Conjugacy classes of S_N and the exchange-cycle weights of eight trapped bosons

1. Conventions and the statement to be proved

The partition function of N identical particles is a sum over the N! permutations of their labels. I want to reduce it to a sum over conjugacy classes, so I need to know what the classes are, how many permutations each holds, and what sign they carry.

I label the particles 1, …, N, with N ≥ 1. The symmetric group S_N consists of all bijections of this set. Products act from right to left: (στ)(i) = σ(τ(i)). The cycle (i₁ i₂ … i_k) sends i₁ to i₂, i₂ to i₃, and so on, and i_k back to i₁. A transposition is a cycle of length 2. I call σ and τ conjugate if τ = gσg⁻¹ for some g in S_N, and a class is the set of all conjugates of one element.

If I start at a label i and apply σ repeatedly, some label must recur because the set is finite, and the first to recur is i because σ is invertible. The smallest k ≥ 1 with σᵏ(i) = i is the length of the cycle through i. Two cycles of σ that share a label coincide, so σ splits the labels into disjoint cycles in a unique way. I count a fixed label as a cycle of length 1.

Let a_k be the number of cycles of length k, and c the total number of cycles:

Σ_k k a_k = N,   c = Σ_k a_k.   (1)

The list a = (a₁, a₂, …) is the cycle type. I write it in square brackets, with the a_k as exponents and absent lengths left out, so that [1 2² 3] means one fixed label, two transpositions and one 3-cycle. A solution of the first equation in (1) in non-negative integers is a partition of N, and p(N) is the number of partitions. Each partition is the type of some permutation, since I can cut the row 1, …, N into blocks of the required lengths and make each block a cycle.

To define the sign I use the N × N matrix M(σ) that sends the basis vector e_i to e_σ(i). It obeys M(στ) = M(σ)M(τ). I set sgn σ = det M(σ). The sign is then multiplicative, and a transposition has sign −1 because its matrix is the unit matrix with two columns exchanged. Even and odd mean sign +1 and −1.

With the abbreviation

z(a) = Π_k k^(a_k) a_k!,   (2)

in which 0! = 1, I have four statements to prove.

(A) Two permutations are conjugate if and only if they have the same cycle type.

(B) The class of type a has N!/z(a) elements.

(C) Each element of that class has sign (−1)^(N − c).

(D) S_N has p(N) inequivalent irreducible representations on finite-dimensional complex vector spaces.

2. First route: relabelling at fixed N

Here I let the group act on itself by conjugation and count the relabellings that leave a permutation unchanged.

Step 1: the classes. For any g, σ and label i,

(gσg⁻¹)(g(i)) = g(σ(i)).

Thus if σ sends i to j, then gσg⁻¹ sends g(i) to g(j). Applied around one cycle, this gives

g (i₁ i₂ … i_k) g⁻¹ = (g(i₁) g(i₂) … g(i_k)).   (3)

Since g is a bijection, disjoint cycles go into disjoint cycles of the same lengths. Conjugate permutations therefore have the same type.

For the converse, let σ and τ have the same type. I write out the cycles of σ in one row, fixed labels included, and the cycles of τ underneath, each below a cycle of equal length. Each row contains every label once, so the rule "send each label to the one below it" defines an element g of S_N. By (3), gσg⁻¹ = τ. This proves (A).

For example, σ = (1 2 3)(4 5) and τ = (2 5 4)(1 3) are conjugate through the g that sends 1, 2, 3, 4, 5 to 2, 5, 4, 1, 3.

Step 2: from the class to the centraliser. The centraliser Cent(σ) is the subgroup of all g with gσ = σg. Two elements g and h give the same conjugate, gσg⁻¹ = hσh⁻¹, if and only if h⁻¹g commutes with σ, which means that g lies in the coset h Cent(σ). Every coset has as many elements as Cent(σ). As g runs through the N! elements of the group, each member of the class is therefore produced the same number of times, and

(size of the class of σ) × (order of Cent(σ)) = N!.   (4)

Step 3: the order of the centraliser. I choose one starting label s in each cycle of σ. If g commutes with σ, it commutes with every power of σ, so

g(σᵐ(s)) = σᵐ(g(s)) for all m.   (5)

Every label is σᵐ(s) for some starting label s and some m. Hence the images of the starting labels determine g. By (5), the cycle through g(s) has the same length as the cycle through s, and because g is one-to-one, different cycles go to different cycles.

Conversely, suppose I choose images g(s) that meet these two conditions and extend g by (5). The extension is consistent, since both sides of (5) repeat with the same period in m. It maps each cycle bijectively onto its target cycle, so it is a permutation, and by construction it commutes with σ.

It remains to count the choices. The a_k cycles of length k can be assigned to their targets in a_k! ways. For each of them the starting label can go to any of the k labels of the target, which gives k^(a_k) ways. Choices for different k are independent, so Cent(σ) has order Π_k k^(a_k) a_k! = z(a). With (4), this proves (B).

For the type [1 2² 3] in S₈, the two transpositions can be exchanged in 2! ways and rotated in 2² ways, and the 3-cycle can be rotated in 3 ways. The centraliser has order 24, and the class has 40320/24 = 1680 elements.

Step 4: the sign. A cycle of length k is a product of k − 1 transpositions:

(i₁ i₂ … i_k) = (i₁ i₂)(i₂ i₃) … (i_(k−1) i_k).   (6)

To verify this I read the product from the right. A label i_m with m < k is untouched until it meets the factor (i_m i_(m+1)), which sends it to i_(m+1), and no factor further left contains i_(m+1). The label i_k is passed down through every factor and ends at i₁. A k-cycle therefore has sign (−1)^(k − 1). Multiplying over all cycles and using (1),

sgn σ = (−1)^(Σ_k (k − 1)a_k) = (−1)^(N − c).

This proves (C).

Step 5: the representations. I use the completeness theorem for characters: for a finite group, the characters of the inequivalent irreducible complex representations form a basis of the space of functions that are constant on classes. Such a function is specified by one value for each class, so the dimension of that space is the number of classes. By (A), the classes correspond one-to-one to the partitions of N. There are thus p(N) irreducible representations, which proves (D).

3. Second route: adding one particle at a time

I start again from the definitions in section 1 and use no result of section 2. The method is induction on N, with the counting done by a generating function.

Step 1: the two ways to add a label. Put n = N + 1, and regard S_N as the subgroup of S_n that fixes n. Take σ in S_n and let j = σ⁻¹(n). If j = n, then σ is an element ρ of S_N with a fixed label appended. If j ≠ n, the product ρ = σ·(j n) fixes n, so

σ = ρ·(j n), with ρ in S_N and 1 ≤ j ≤ N.   (7)

This form is unique, because (7) forces σ(j) = n and so determines j and then ρ. It sends j to n and n to ρ(j), and it agrees with ρ on the other labels. In other words, n has been inserted directly after j in the cycle of ρ through j.

Each element of S_n therefore arises once from an element of S_N by one of two moves:

(i) Append n as a new cycle of length 1.

(ii) Insert n after one of the N old labels. If that label lies on a k-cycle, the k-cycle becomes a (k + 1)-cycle.

Step 2: the sign. Move (i) raises both N and c by one, so N − c is unchanged. It borders M(ρ) with a diagonal entry 1, so the determinant is unchanged too. Move (ii) raises N by one and leaves c alone, so N − c grows by one. By (7) it multiplies the permutation by a transposition, so the sign flips. The product (−1)^(N − c) sgn σ is thus preserved by both moves. It equals 1 for the single element of S₁, and hence for every permutation. This proves (C).

Step 3: conjugate permutations have the same type. The trace of M(σ)ᵐ counts the labels fixed by σᵐ. A label on a k-cycle is fixed by σᵐ if and only if k divides m. Therefore

tr M(σ)ᵐ = Σ_(k divides m) k a_k.   (8)

The case m = 1 gives a₁. For larger m the right side is m a_m plus terms with k < m, so the traces determine a₂, a₃, … in turn. Conjugate permutations have similar matrices, and the powers of similar matrices have equal traces. Their types are therefore equal.

Step 4: permutations of the same type are conjugate. I prove a stronger statement by induction. Let σ and τ have the same type, and let the cycle of σ through a label i be as long as the cycle of τ through a label i′. Then there is a g with gσg⁻¹ = τ and g(i) = i′.

For one label, g is the identity. Suppose the statement holds in S_N, and take σ and τ in S_n. I first move both marked labels to n. Let u = (i n) and v = (i′ n), where (n n) means the identity, and consider uσu⁻¹ and vτv⁻¹. By step 3 they still have the same type. The mth power of uσu⁻¹ fixes n if and only if σᵐ fixes i, and likewise for τ, so n lies on a cycle of the same length k in both. If some g that fixes n conjugates the first into the second, then v⁻¹gu conjugates σ into τ and sends i to i′. It is therefore enough to treat i = i′ = n.

If k = 1, both permutations lie in S_N and have the same type there. The induction hypothesis, applied to any two labels on cycles of equal length, supplies a g in S_N, and this g fixes n.

If k > 1, I use (7) to write σ = ρ·(j n) and τ = ρ′·(j′ n). Removing n has shortened one k-cycle in each, so ρ and ρ′ have the same type, and j and j′ lie on cycles of length k − 1. The hypothesis gives a g in S_N with gρg⁻¹ = ρ′ and g(j) = j′. The element g·(j n)·g⁻¹ exchanges j′ and n and fixes the other labels. Hence

gσg⁻¹ = (gρg⁻¹)(g·(j n)·g⁻¹) = ρ′·(j′ n) = τ,

with g(n) = n. The induction is complete, and steps 3 and 4 together prove (A).

Step 5: a recursion for the counts. I introduce a variable t_k for each cycle length and define the polynomial

C_N = Σ_σ Π_k t_k^(a_k(σ)),   C₀ = 1,   (9)

with the sum over S_N. The coefficient of a monomial is the number of permutations of the corresponding type.

Move (i) multiplies a monomial by t₁. Move (ii) replaces one factor t_k by t_(k+1), and it can do so in k a_k ways, since that many labels lie on k-cycles. The operator k t_(k+1) ∂/∂t_k makes this replacement with this multiplicity. Consequently

C_(N+1) = D C_N,   D = t₁ + Σ_k k t_(k+1) ∂/∂t_k.   (10)

The first four applications of D give

C₁ = t₁,
C₂ = t₁² + t₂,
C₃ = t₁³ + 3t₁t₂ + 2t₃,
C₄ = t₁⁴ + 6t₁²t₂ + 3t₂² + 8t₁t₃ + 6t₄.

Step 6: solving the recursion. I collect the polynomials in the formal power series G = Σ_N C_N x^N/N!, summed from N = 0. Equation (10) becomes

∂G/∂x = D G,   G = 1 at x = 0.

This problem has a unique solution as a power series, because each coefficient determines the next. I try G = exp(Σ_k f_k(x) t_k) with f_k(0) = 0. Then ∂G/∂t_k = f_k G, and after division by G the equation reads

Σ_k f_k′ t_k = t₁ + Σ_k k f_k t_(k+1),

where the prime is the derivative with respect to x. Comparing the coefficients of each t_k gives f₁′ = 1 and f_(k+1)′ = k f_k. So f₁ = x, and if f_k = xᵏ/k then f_(k+1) = x^(k+1)/(k + 1). The solution is

G = exp(Σ_k t_k xᵏ/k) = Π_k Σ_(a_k ≥ 0) t_k^(a_k) x^(k a_k)/(k^(a_k) a_k!).   (11)

The terms in x^N are those with Σ_k k a_k = N, so

C_N = Σ_a [N!/z(a)] Π_k t_k^(a_k),   (12)

summed over the partitions of N. There are N!/z(a) permutations of type a, and by (A) they form one class. This proves (B).

Setting every t_k equal to t in (11) gives G = (1 − x)^(−t), and hence

C_N = t(t + 1) … (t + N − 1).   (13)

At t = 1 this says that the class sizes add up to N!. At t = −1 it vanishes for N ≥ 2, so by (C) the even and odd permutations are then equally numerous.

Step 7: the representations. The group algebra consists of the sums Σ_σ λ_σ σ with complex coefficients λ_σ. By the theorems of Maschke and Wedderburn, the complex group algebra of a finite group is a direct sum of full matrix algebras, one for each inequivalent irreducible representation. A matrix that commutes with a full matrix algebra is a multiple of the unit matrix. The centre of the group algebra therefore has one dimension for each irreducible representation.

I now compute that dimension directly. A sum Σ_σ λ_σ σ is central if and only if conjugation by every g leaves it unchanged, which means that λ_σ is constant on classes. The sums over single classes are thus a basis of the centre, and there is one for each monomial of C_N. To count the monomials I replace each of them in (11), together with its numerical coefficient, by 1 and keep the power of x. This leaves

Π_k (1 + xᵏ + x^(2k) + …) = Π_k 1/(1 − xᵏ) = Σ_N p(N) x^N,   (14)

with p(0) = 1. The last equality holds because each way of obtaining x^N in the product is one partition of N. The centre has dimension p(N), which proves (D).

4. What each route assumes

Both routes take N finite and the labels distinct, count fixed labels as cycles, and take the multiplicativity of the sign from the determinant. Neither uses a Hamiltonian or a choice between bosons and fermions.

Both also allow every element of S_N as a conjugating element. The first route needs this when it reads g off two rows of cycles, and the second when it uses the transpositions u and v. The premise cannot be dropped: the even permutations of three labels form a commutative group, within which (1 2 3) and (1 3 2) are not conjugate although they have the same type.

The first route works at one value of N. Its counting tool is the division of a finite group into cosets of equal size, and what it counts directly is the centraliser. It reaches the size of a class through (4), and it needs (A) to identify that size with the number of permutations of a given type. The factors k^(a_k) and a_k! arise as rotations and exchanges of cycles.

The second route needs the whole chain of groups S₁, S₂, …, S_N, each embedded in the next, together with the invariance of the trace under similarity. It uses no cosets or centralisers. Its steps 5 and 6 count permutations of a given type without reference to conjugacy, and (A) enters afterwards to identify those sets as classes. The factor 1/k comes from an integration and 1/a_k! from the exponential series. I need no convergence of (11), since each power of x receives finitely many terms.

For (A), (B) and (C) the two arguments share nothing beyond section 1. For (D) each quotes a theorem on finite groups over the complex numbers: completeness of characters in the first, the decomposition of the group algebra in the second. Either theorem equates the number of irreducible representations with the number of classes, and the part I have derived is that this number is p(N).

5. Exchange-cycle weights for eight ⁸⁷Rb atoms

I model the atoms as N = 8 identical bosons, all in one internal state, with no interactions, in an isotropic harmonic trap. They are in canonical equilibrium at temperature T, and β = 1/(k_B T). I take an assumed trap frequency ω/2π = 100 Hz, so that ħω/k_B = 4.80 nK. The weights below are results of this model.

I measure one-particle energies from the ground level. They are ε = ħω(ℓ_x + ℓ_y + ℓ_z) with non-negative integers ℓ, so the atomic mass drops out at fixed ω. With q = exp(−βħω), three geometric series give the one-particle partition function at inverse temperature kβ:

y_k = Σ_ν exp(−kβε_ν) = 1/(1 − qᵏ)³,   (15)

where ν runs over the one-particle states.

Let U(σ) permute the factors of a product state |ν₁, …, ν_N⟩, and let H be the sum of the one-particle Hamiltonians. The projector on symmetric states is (1/N!) Σ_σ U(σ), so the bosonic partition function is

Z_N = (1/N!) Σ_σ Tr[U(σ) exp(−βH)],

with the trace over all product states. A product state contributes to the term σ if U(σ) leaves it unchanged, and otherwise its diagonal element is zero. It is unchanged when all the labels on each cycle carry the same ν. A k-cycle then contributes exp(−kβε_ν), summed over its common ν, which is y_k. The trace is Π_k y_k^(a_k), the same for every member of a class. By (B),

Z_N = Σ_a (1/z(a)) Π_k y_k^(a_k).   (16)

This is C_N/N! at t_k = y_k. The projector on antisymmetric states carries an extra factor sgn σ. By (C), the partition function Z_N⁻ of fermions on the same levels is (16) with a factor (−1)^(N − c) in each term.

I can check the sizes and signs against a direct count of states in a one-dimensional trap, where y_k = 1/(1 − qᵏ). A bosonic state is a list of levels ℓ₁ ≤ ℓ₂ ≤ … ≤ ℓ_N. The gaps d₁ = ℓ₁ and d_j = ℓ_j − ℓ_(j−1) are independent non-negative integers, and the energy is ħω Σ_j (N + 1 − j)d_j. Summing over the gaps gives

Z_N = 1/[(1 − q)(1 − q²) … (1 − q^N)] in one dimension.

Adding j − 1 to each ℓ_j maps these lists one-to-one onto the strictly increasing lists of fermionic states, so in one dimension Z_N⁻ = q^(N(N−1)/2) Z_N. For N = 8 the unsigned and signed class sums reproduce these two expressions.

Back in three dimensions, I define the exchange-cycle weight of a class as its share of (16):

W(a) = Π_k y_k^(a_k)/(z(a) Z_N).   (17)

The weights are positive and add up to 1. Equation (14) gives p(8) = 22, so the 40320 permutations fall into 22 classes, and S₈ has that many irreducible representations. I evaluate (17) at 2, 5 and 10 nK, where Z₈ is 1.41, 36.6 and 4.09 × 10⁵ respectively.

Type | c | Sign | Class size | W at 2 nK | W at 5 nK | W at 10 nK
[1⁸] | 8 | + | 1 | 1.73 × 10⁻⁴ | 0.0731 | 0.685
[1⁶ 2] | 7 | − | 28 | 0.00280 | 0.182 | 0.251
[1⁵ 3] | 6 | + | 112 | 0.00823 | 0.126 | 0.0294
[1⁴ 2²] | 6 | + | 210 | 0.0122 | 0.121 | 0.0245
[1⁴ 4] | 5 | − | 420 | 0.0231 | 0.0998 | 0.00436
[1³ 2 3] | 5 | − | 1120 | 0.0476 | 0.112 | 0.00383
[1² 2³] | 5 | − | 420 | 0.0141 | 0.0215 | 6.40 × 10⁻⁴
[1³ 5] | 4 | + | 1344 | 0.0557 | 0.0721 | 6.38 × 10⁻⁴
[1² 2 4] | 4 | + | 2520 | 0.0804 | 0.0532 | 3.41 × 10⁻⁴
[1² 3²] | 4 | + | 1120 | 0.0350 | 0.0195 | 1.12 × 10⁻⁴
[1 2² 3] | 4 | + | 1680 | 0.0414 | 0.0149 | 7.50 × 10⁻⁵
[2⁴] | 4 | + | 105 | 0.00204 | 4.78 × 10⁻⁴ | 2.09 × 10⁻⁶
[1² 6] | 3 | − | 3360 | 0.105 | 0.0417 | 7.90 × 10⁻⁵
[1 2 5] | 3 | − | 4032 | 0.0967 | 0.0192 | 2.50 × 10⁻⁵
[1 3 4] | 3 | − | 3360 | 0.0788 | 0.0123 | 1.33 × 10⁻⁵
[2² 4] | 3 | − | 1260 | 0.0233 | 0.00236 | 2.23 × 10⁻⁶
[2 3²] | 3 | − | 1120 | 0.0203 | 0.00173 | 1.47 × 10⁻⁶
[1 7] | 2 | + | 5760 | 0.135 | 0.0167 | 7.01 × 10⁻⁶
[2 6] | 2 | + | 3360 | 0.0606 | 0.00370 | 1.03 × 10⁻⁶
[3 5] | 2 | + | 2688 | 0.0474 | 0.00222 | 4.88 × 10⁻⁷
[4²] | 2 | + | 1260 | 0.0222 | 9.74 × 10⁻⁴ | 1.98 × 10⁻⁷
[8] | 1 | − | 5040 | 0.0886 | 0.00342 | 3.26 × 10⁻⁷

The even classes hold 20160 permutations and the odd classes 20160, in agreement with (13).

As T → 0, every y_k tends to 1, and so does Z_N by (13). Then W(a) tends to 1/z(a), the fraction of the group that lies in the class. The largest class, [1 7], has the largest weight in this limit, namely 1/7.

As βħω → 0, y_k approaches (kβħω)^(−3) in ratio. The weight of a class relative to the identity then scales as (βħω)^(3(N − c)). The integer N − c that fixes the sign of a class thus also fixes the power with which its weight vanishes at high temperature.

The plot below follows the weights (17) of five classes between these two limits, for N = 8 and ω/2π = 100 Hz. As T rises, the classes [1 7] and [8] fall away from their limits 1/7 and 1/8, the classes [1⁵ 3] and [1⁶ 2] pass through maxima, and the weight of the identity climbs towards 1. The vertical line at 7.02 nK marks where the identity overtakes the single transpositions, a temperature I derive next.

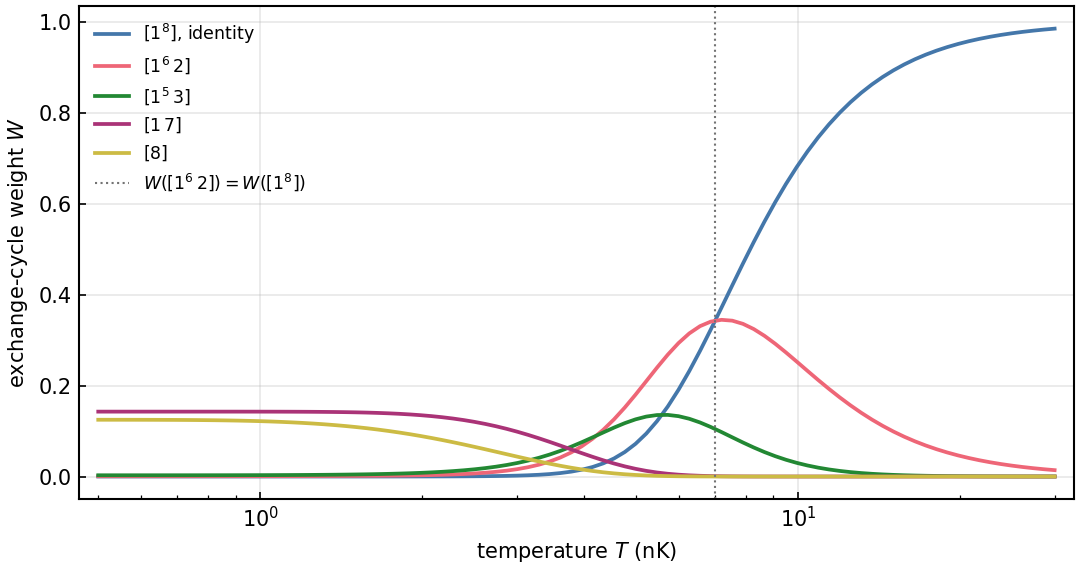

For the single transpositions, (15) and (17) give at any temperature

W([1⁶ 2])/W([1⁸]) = 28 y₂/y₁² = 28 tanh³(βħω/2).

This ratio falls monotonically as T rises, and it passes through 1 at

T = ħω/[2k_B artanh(28^(−1/3))] = 7.02 nK.

At 5 nK the transpositions together therefore outweigh the identity. At 10 nK the order is reversed, and the identity carries more than half of Z₈, with weight 0.685.